# Reflectance of a lossless quarter-wave stack

## Premises and conventions

A plane wave of vacuum wavelength $\lambda$ travels along $+z$ and meets a stack of plane layers at normal incidence. The layers are homogeneous, isotropic and nonmagnetic, their interfaces are sharp, and their refractive indices are real and positive, so nothing is absorbed. Vacuum fills the half-spaces on both sides. A bilayer consists of a layer H of index $n_H$ followed by a layer L of index $n_L<n_H$. The stack is a sequence of $N$ identical bilayers, with H facing the incident wave.

Each layer is a quarter wave thick at the design wavelength $\lambda_0$. When $\lambda$ is varied, the thicknesses and the indices are held fixed. Both layers then have the same phase thickness $\varphi=2\pi nd/\lambda$:

$$
d_H=\frac{\lambda_0}{4n_H},\qquad d_L=\frac{\lambda_0}{4n_L},\qquad \varphi=\frac{\pi}{2}\,\frac{\lambda_0}{\lambda}. \tag{1}
$$

The time dependence is $e^{-i\omega t}$. The electric field $E$ points along $x$, and $h=Z_0H_y$ is the magnetic field multiplied by the impedance of vacuum. In a medium of index $n$, Maxwell's equations have two solutions, a forward and a backward wave:

$$
E=E_++E_-,\qquad h=n\,(E_+-E_-),\qquad E_\pm\propto e^{\pm 2\pi i n z/\lambda}. \tag{2}
$$

Both $E$ and $h$ are continuous at an interface. The incident wave has unit amplitude at the front surface, the reflected wave has amplitude $r$ there, and the transmitted wave has amplitude $t$ at the back surface. No wave arrives from behind. Since the two outer media are the same, the reflectance is $R=|r|^2$ and the transmittance is $T=|t|^2$.

Two measures of the contrast between the layers will be used:

$$
\kappa=\ln\frac{n_H}{n_L},\qquad \rho=\frac{n_H-n_L}{n_H+n_L}=\tanh\frac{\kappa}{2}. \tag{3}
$$

## The smallest model: two waves and one bilayer

### Two rules

At any plane the state of the field is described, up to a common factor, by the ratio $w=E_-/E_+$. Write it as $w=\tanh\theta$. Equation (2) then gives

$$
\frac{h}{E}=n\,\frac{1-w}{1+w}=n\,e^{-2\theta}.
$$

This quotient is continuous. At an interface with medium $i$ in front and medium $j$ behind, $n_ie^{-2\theta_i}=n_je^{-2\theta_j}$, and therefore

$$
\theta_i=\theta_j+\theta_{ij},\qquad \theta_{ij}=\frac12\ln\frac{n_i}{n_j}. \tag{4}
$$

An interface adds a constant to $\theta$, whatever lies behind it. The hyperbolic tangent of this constant is the Fresnel coefficient of the isolated interface, $\rho_{ij}=(n_i-n_j)/(n_i+n_j)$.

Inside a layer, $w$ varies as $e^{-4\pi inz/\lambda}$, so its value at the front of the layer is $e^{2i\varphi}$ times its value at the back. At the design wavelength $\varphi=\pi/2$, the factor is $-1$, and

$$
\theta_{\text{front}}=-\theta_{\text{back}}. \tag{5}
$$

Behind the stack there is no backward wave, so $\theta=0$ there. Rules (4) and (5) carry this value to the front and keep it real at each step. In the front vacuum, $r=\tanh\theta$.

### Closed solution

A single quarter-wave layer of index $n$ gives $\theta=\theta_{0n}-\theta_{n0}=-\ln n$, where the label 0 denotes vacuum. A second layer of the same index turns this into $\theta_{0n}+\theta_{n0}=0$. Repeating one kind of layer thus builds up no reflection, and the smallest cell that can do so has two different layers.

For the sequence vacuum, H, L, vacuum there are three interfaces and two reversals of sign. Starting from the back,

$$
\theta=\theta_{0H}-\theta_{HL}+\theta_{L0}
=-\tfrac12\ln n_H-\tfrac12\ln\frac{n_H}{n_L}+\tfrac12\ln n_L=-\kappa. \tag{6}
$$

The inner interface contributes $-\kappa/2$. The two outer interfaces together contribute another $-\kappa/2$, and the index of the surroundings drops out of their sum. The amplitude and the reflectance of one bilayer are

$$
r_1=-\tanh\kappa=\frac{n_L^2-n_H^2}{n_L^2+n_H^2},\qquad R_1=\tanh^2\kappa. \tag{7}
$$

The addition theorem of the hyperbolic tangent, applied to Eq. (6), expresses the same amplitude through the three Fresnel coefficients:

$$
r_1=\frac{\rho_{0H}-\rho_{HL}+\rho_{L0}-\rho_{0H}\rho_{HL}\rho_{L0}}
{1-\rho_{0H}\rho_{HL}+\rho_{0H}\rho_{L0}-\rho_{HL}\rho_{L0}}. \tag{8}
$$

The terms of first order are the three single reflections, each with the phase of its round trip. The products account for the repeated reflections and for the loss of amplitude on crossing the interfaces. In the variable $\theta$ all of these are contained in a sum of three terms.

### Numbers

As a model of a mirror of the La/B kind, take $\lambda_0$ = 6.7 nm and a lossless pair of weak contrast with the assumed indices $n_H$ = 0.999 and $n_L$ = 0.984. Call it pair I. The numbers that follow are properties of this model and of two other assumed pairs introduced below.

Equation (1) gives $d_H$ = 1.677 nm and $d_L$ = 1.702 nm, so the period is 3.379 nm. The three interfaces contribute as follows.

| Interface | Fresnel coefficient | Signed term in Eq. (6) |
|---|---|---|
| vacuum to H | 5.00250 × 10⁻⁴ | 5.00250 × 10⁻⁴ |
| H to L | 0.00756430 | −0.00756444 |
| L to vacuum | −0.00806452 | −0.00806469 |

The last column sums to $-\kappa$ = −0.0151289. Equation (8), evaluated with the middle column, gives $r_1$ = −0.0151277, and Eq. (7) gives −0.0151277. One bilayer reflects the fraction $R_1$ = 2.29 × 10⁻⁴ of the incident power.

## From one bilayer to $N$

### Addition of bilayers

Since $\theta_{L0}+\theta_{0H}=\theta_{LH}$, a vacuum gap of zero thickness may be inserted between neighbouring bilayers without changing the field. The stack is then a chain of $N$ copies of the model just solved. If the value behind one copy is $\theta$, the two reversals of sign restore it and the three interfaces add $-\kappa$, so the value in front is $\theta-\kappa$. After $N$ copies,

$$
r_N=-\tanh N\kappa,\qquad
\boxed{R_N=\tanh^2\!\left(N\ln\frac{n_H}{n_L}\right)}\qquad(\lambda=\lambda_0). \tag{9}
$$

No expansion in the contrast has been made. The general result is the one-bilayer result with $\kappa$ replaced by $N\kappa$, so $r_1$ fixes the amplitude for every $N$. Two bilayers, for example, give

$$
r_2=\frac{2r_1}{1+r_1^2}=\frac{n_L^4-n_H^4}{n_L^4+n_H^4}.
$$

If L faces the incident wave, $\kappa$ is replaced by $-\kappa$. The amplitude changes sign and the reflectance is unchanged.

### The same result from the layer matrices

Eliminating $E_\pm$ from Eq. (2) relates the fields on the two faces of a layer at any wavelength:

$$
\begin{pmatrix}E\\h\end{pmatrix}_{\text{front}}
=M(n)\begin{pmatrix}E\\h\end{pmatrix}_{\text{back}},\qquad
M(n)=\begin{pmatrix}\cos\varphi&-\dfrac{i}{n}\sin\varphi\\[4pt]-in\sin\varphi&\cos\varphi\end{pmatrix}.
$$

With $c=\cos\varphi$ and $s=\sin\varphi$, the matrix of a bilayer is

$$
B=M(n_H)M(n_L)=\begin{pmatrix}c^2-e^{-\kappa}s^2&-isc\,(n_H^{-1}+n_L^{-1})\\-isc\,(n_H+n_L)&c^2-e^{\kappa}s^2\end{pmatrix}, \tag{10}
$$

and that of the stack is $S=B^N$. The fields $(E,h)$ are $(1+r,\,1-r)$ at the front surface and $(t,\,t)$ at the back. Solving the two linear equations gives

$$
r=\frac{S_{11}+S_{12}-S_{21}-S_{22}}{S_{11}+S_{12}+S_{21}+S_{22}},\qquad
t=\frac{2}{S_{11}+S_{12}+S_{21}+S_{22}}. \tag{11}
$$

Each factor of $S$ has unit determinant, real diagonal elements and imaginary off-diagonal elements, and these properties survive multiplication. Inserted in Eq. (11), they give $R+T=1$ and

$$
F\equiv\frac{R}{1-R}=\frac14\left[(S_{11}-S_{22})^2+|S_{12}-S_{21}|^2\right]. \tag{12}
$$

At the design wavelength $c=0$ and $s=1$, so $B$ is diagonal with the elements $-e^{-\kappa}$ and $-e^{\kappa}$. Its $N$th power has the elements $(-1)^Ne^{\mp N\kappa}$. Equation (11) then returns $r_N=-\tanh N\kappa$, together with $t_N=(-1)^N/\cosh N\kappa$.

### Growth and saturation

The reflectance depends on the number of bilayers and on the indices through the product $N\kappa$. Its two limits are

$$
R_N=(N\kappa)^2\left[1-\tfrac23(N\kappa)^2+\dots\right]\quad(N\kappa\ll1),\qquad
1-R_N\simeq4e^{-2N\kappa}\quad(N\kappa\gg1).
$$

A thin stack therefore reflects, to leading order, like $N$ amplitudes $r_1$ added in phase, which would give $N^2R_1$. The change from quadratic growth to saturation takes place on the scale $N=1/\kappa$, which is 66.1 bilayers for pair I.

For comparison, pair II has the same $n_H$ and the assumed index $n_L$ = 0.924. Its index difference is five times that of pair I, and its $\kappa$ is 0.07804. The table lists Eq. (9) for both pairs. For pair I it also lists the in-phase sum and the result of multiplying the $2N$ layer matrices numerically and applying Eq. (11).

| $N$ | $N^2R_1$, pair I | Eq. (9), pair I | Matrix product, pair I | Eq. (9), pair II |
|---|---|---|---|---|
| 1 | 2.288 × 10⁻⁴ | 2.288 × 10⁻⁴ | 2.288 × 10⁻⁴ | 0.006066 |
| 2 | 9.154 × 10⁻⁴ | 9.150 × 10⁻⁴ | 9.150 × 10⁻⁴ | 0.02397 |
| 10 | 0.02288 | 0.02254 | 0.02254 | 0.4263 |
| 50 | 0.5721 | 0.4083 | 0.4083 | 0.9984 |
| 100 | 2.288 | 0.8235 | 0.8235 | 0.9999993 |

In the last row the in-phase sum exceeds unity, while Eq. (9), which includes the repeated reflections, stays below it.

The plot below shows Eq. (9) on logarithmic axes for pair I ($n_L$ = 0.984) and pair II ($n_L$ = 0.924), both with $n_H$ = 0.999, together with the in-phase sum for pair I and with $N$ treated as continuous. Each reflectance first grows as $N^2$ and bends over toward unity around $N=1/\kappa$, which is 66.1 for pair I and 12.8 for pair II, whereas the in-phase sum keeps rising. Since only the product $N\kappa$ enters Eq. (9), the larger contrast shifts the curve to smaller $N$ without changing its shape.

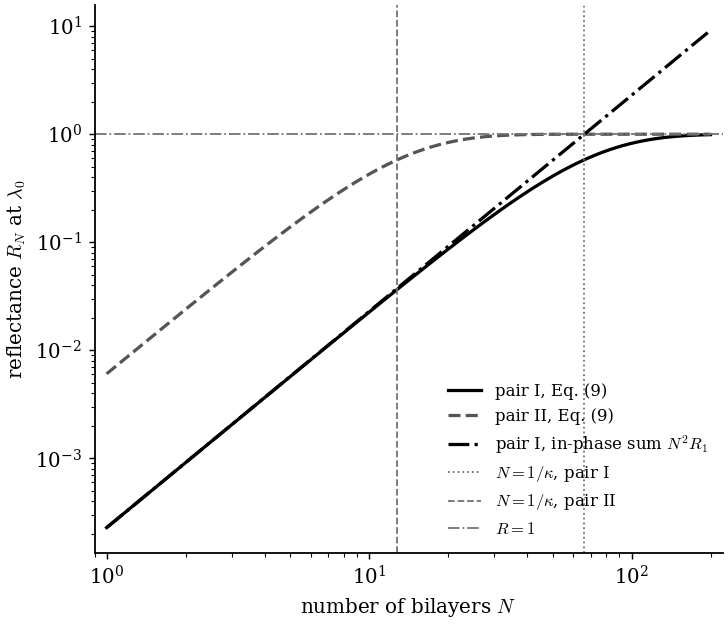

## When the design wavelength is the peak

Equation (9) gives the reflectance at $\lambda_0$. Whether this is the maximum of the spectrum depends on a second parameter, the mean contrast of the layers against vacuum. Define

$$
\gamma=\tfrac12\ln(n_Hn_L),\qquad a=\sinh^2\frac{\kappa}{2},\qquad b=\sinh^2\gamma,\qquad u=\sin^2\varphi.
$$

The variable $u$ lies between 0 and 1 and reaches 1 at $\lambda_0$. Since $F$ increases with $R$, the two have their maxima at the same wavelengths.

### One bilayer

From Eq. (10), $B_{11}-B_{22}=2s^2\sinh\kappa$ and $B_{12}-B_{21}=4isc\cosh(\kappa/2)\sinh\gamma$. Equation (12) then gives the whole spectrum of the smallest model:

$$
F_1=4(1+a)\,u\,\bigl[au+b(1-u)\bigr]. \tag{13}
$$

The slope $dF_1/du=4(1+a)[b+2(a-b)u]$ is linear in $u$. It is non-negative at $u=0$ and has the sign of $2a-b$ at $u=1$. Hence $F_1$ rises all the way to the design point when $b\le2a$, that is, when

$$
\cosh^2\gamma\le\cosh\kappa. \tag{14}
$$

When $b>2a$, the maximum lies at $u=b/[2(b-a)]<1$ and has the height $F_1=(1+a)b^2/(b-a)$. The design wavelength is then a local minimum of the one-bilayer spectrum.

### Any number of bilayers

Half the trace of $B$ is

$$
x=1-2(1+a)u,
$$

which runs from 1 at $u=0$ to $-\cosh\kappa$ at $u=1$. Because $\det B=1$, the Cayley–Hamilton theorem gives $B^2=2xB-\mathbb 1$. By induction,

$$
B^N=U_{N-1}(x)\,B-U_{N-2}(x)\,\mathbb 1,
$$

where the Chebyshev polynomials of the second kind obey $U_{-1}=0$, $U_0=1$ and $U_m=2xU_{m-1}-U_{m-2}$. The multiple of the unit matrix cancels from both differences in Eq. (12). At every wavelength the spectrum of the stack is therefore that of one bilayer times an interference factor:

$$
F_N=F_1\,U_{N-1}^2(x). \tag{15}
$$

For $|x|\le1$, put $x=\cos\vartheta$. Then $|U_{N-1}|=|\sin N\vartheta/\sin\vartheta|\le N$. For $x<-1$, put $x=-\cosh y$. Then

$$
|U_{N-1}|=\frac{\sinh Ny}{\sinh y}=\sum_{m=0}^{N-1}\cosh\bigl[(N-1-2m)y\bigr],
$$

which is at least $N$ and does not decrease as $y$ grows. The interference factor thus takes its largest value at $u=1$, where $y=\kappa$. There $F_1=\sinh^2\kappa$ and $F_N=\sinh^2N\kappa$, in agreement with Eq. (9).

Under condition (14) both factors of Eq. (15) are largest at the design wavelength. Equation (9) is then the peak reflectance of the whole spectrum for every $N$. The ratio $b/a$ is 1.28 for pair I and 1.05 for pair II, so both meet the condition. For pair I with 100 bilayers, a shift of the wavelength to 6.72 nm lowers the reflectance from 0.823 to 0.782, according to Eq. (15).

If condition (14) is violated, the slope at $u=1$ decides between a local maximum and a local minimum. At that point $dy/du=\coth(\kappa/2)$, and

$$
\frac{d\ln F_N}{du}=\frac{2a-b}{a}+2\coth\frac{\kappa}{2}\,\bigl(N\coth N\kappa-\coth\kappa\bigr).
$$

The identities $2\coth(\kappa/2)\coth\kappa=2+1/a$ and $2a\coth(\kappa/2)=\sinh\kappa$ reduce this to

$$
\left.\frac{d\ln F_N}{du}\right|_{u=1}=\frac{N\sinh\kappa\,\coth N\kappa-\cosh^2\gamma}{a}. \tag{16}
$$

The design wavelength is a local maximum when the numerator is positive and a local minimum when it is negative. The product $N\coth N\kappa$ increases without bound with $N$, so a sufficiently long stack has a local maximum at $\lambda_0$ for any nonzero contrast.

Pair III shows the difference between the two cases. Its assumed indices, $n_H$ = 0.950 and $n_L$ = 0.935, differ by the same amount as those of pair I but lie farther from unity, so that $b/a$ = 55.5. One such bilayer reflects 2.53 × 10⁻⁴ at $\lambda_0$, whereas the maximum of its spectrum is 0.00357. By Eq. (16), the design wavelength remains a local minimum up to $N=6$ and is a local maximum from $N=7$ on.

## The number of bilayers for a given reflectance

Let $R$ be a target reflectance at $\lambda_0$, with $0<R<1$. Inverting Eq. (9) gives

$$
N_*=\frac{\Theta}{\kappa},\qquad \Theta=\operatorname{artanh}\sqrt R=\ln\bigl(1+\sqrt R\bigr)+\frac12\ln\frac{1}{1-R}. \tag{17}
$$

Since $R_N$ increases with $N$, the number required is the smallest integer not below $N_*$. The target enters through $\Theta$ and the layers enter through $\kappa$. As $R\to1$, each further reduction of the transmittance by a factor of ten costs $\ln10/(2\kappa)$ bilayers, which is 76.1 for pair I.

To express $N_*$ through the index difference, write $\Delta n=|n_H-n_L|$ and $\bar n=(n_H+n_L)/2$, so that $\rho=\Delta n/(2\bar n)$. Equation (3) gives

$$
\kappa=2\operatorname{artanh}\rho=2\int_0^\rho\frac{dv}{1-v^2}.
$$

The integrand lies between 1 and $1/(1-\rho^2)$. Therefore

$$
(1-\rho^2)\,\frac{\bar n\,\Theta}{\Delta n}<N_*<\frac{\bar n\,\Theta}{\Delta n},\qquad
N_*=\frac{\bar n\,\Theta}{\Delta n}\left(1-\frac{\rho^2}{3}-\dots\right). \tag{18}
$$

At fixed mean index and small contrast, the number of bilayers scales as $1/|n_H-n_L|$. The relative amount by which $N_*$ falls short of this law is less than $\rho^2$, which is 5.72 × 10⁻⁵ for pair I and 0.00152 for pair II.

| Target $R$ | $\Theta$ | $N_*$, pair I | $\bar n\Theta/\Delta n$, pair I | Bilayers, pair I | Bilayers, pair II |
|---|---|---|---|---|---|
| 0.5 | 0.8814 | 58.258 | 58.259 | 59 | 12 |
| 0.9 | 1.818 | 120.197 | 120.199 | 121 | 24 |
| 0.99 | 2.993 | 197.848 | 197.852 | 198 | 39 |

For the target 0.9, the stack of pair I is 409 nm thick. The ratio of the values of $N_*$ for pairs I and II is the inverse ratio of their values of $\kappa$, 5.159, whatever the target. The index differences alone give a factor of 5. Including the mean indices, as Eq. (18) prescribes, gives 5.156.

The contrast that fixes $N_*$ also fixes the spectral range in which a long stack reflects. For $x<-1$ the interference factor in Eq. (15) grows without bound with $N$, so $R_N\to1$. This range is the stop band. Since $1+a=1/(1-\rho^2)$, the condition $x<-1$ is equivalent to $|\cos\varphi|<\rho$. The phase $\varphi$ is proportional to frequency, and the band around the design frequency $\omega_0$ has the full width

$$
\frac{\Delta\omega}{\omega_0}=\frac4\pi\arcsin\rho. \tag{19}
$$

This is 0.963 % for pair I and 4.97 % for pair II. Multiplying Eqs. (17) and (19) gives

$$
N_*\,\frac{\Delta\omega}{\omega_0}=\frac{2\Theta}{\pi}\,\frac{\arcsin\rho}{\operatorname{artanh}\rho}\;\longrightarrow\;\frac{2\Theta}{\pi}\qquad(\rho\to0).
$$

For the target 0.9, the product is 1.1576 for pair I and 1.1574 for pair II, and the limit is 1.1577. At fixed mean index and to leading order in the contrast, a lossless stack of smaller index difference reaches the same reflectance with proportionally more bilayers, and its stop band is narrower by the same factor.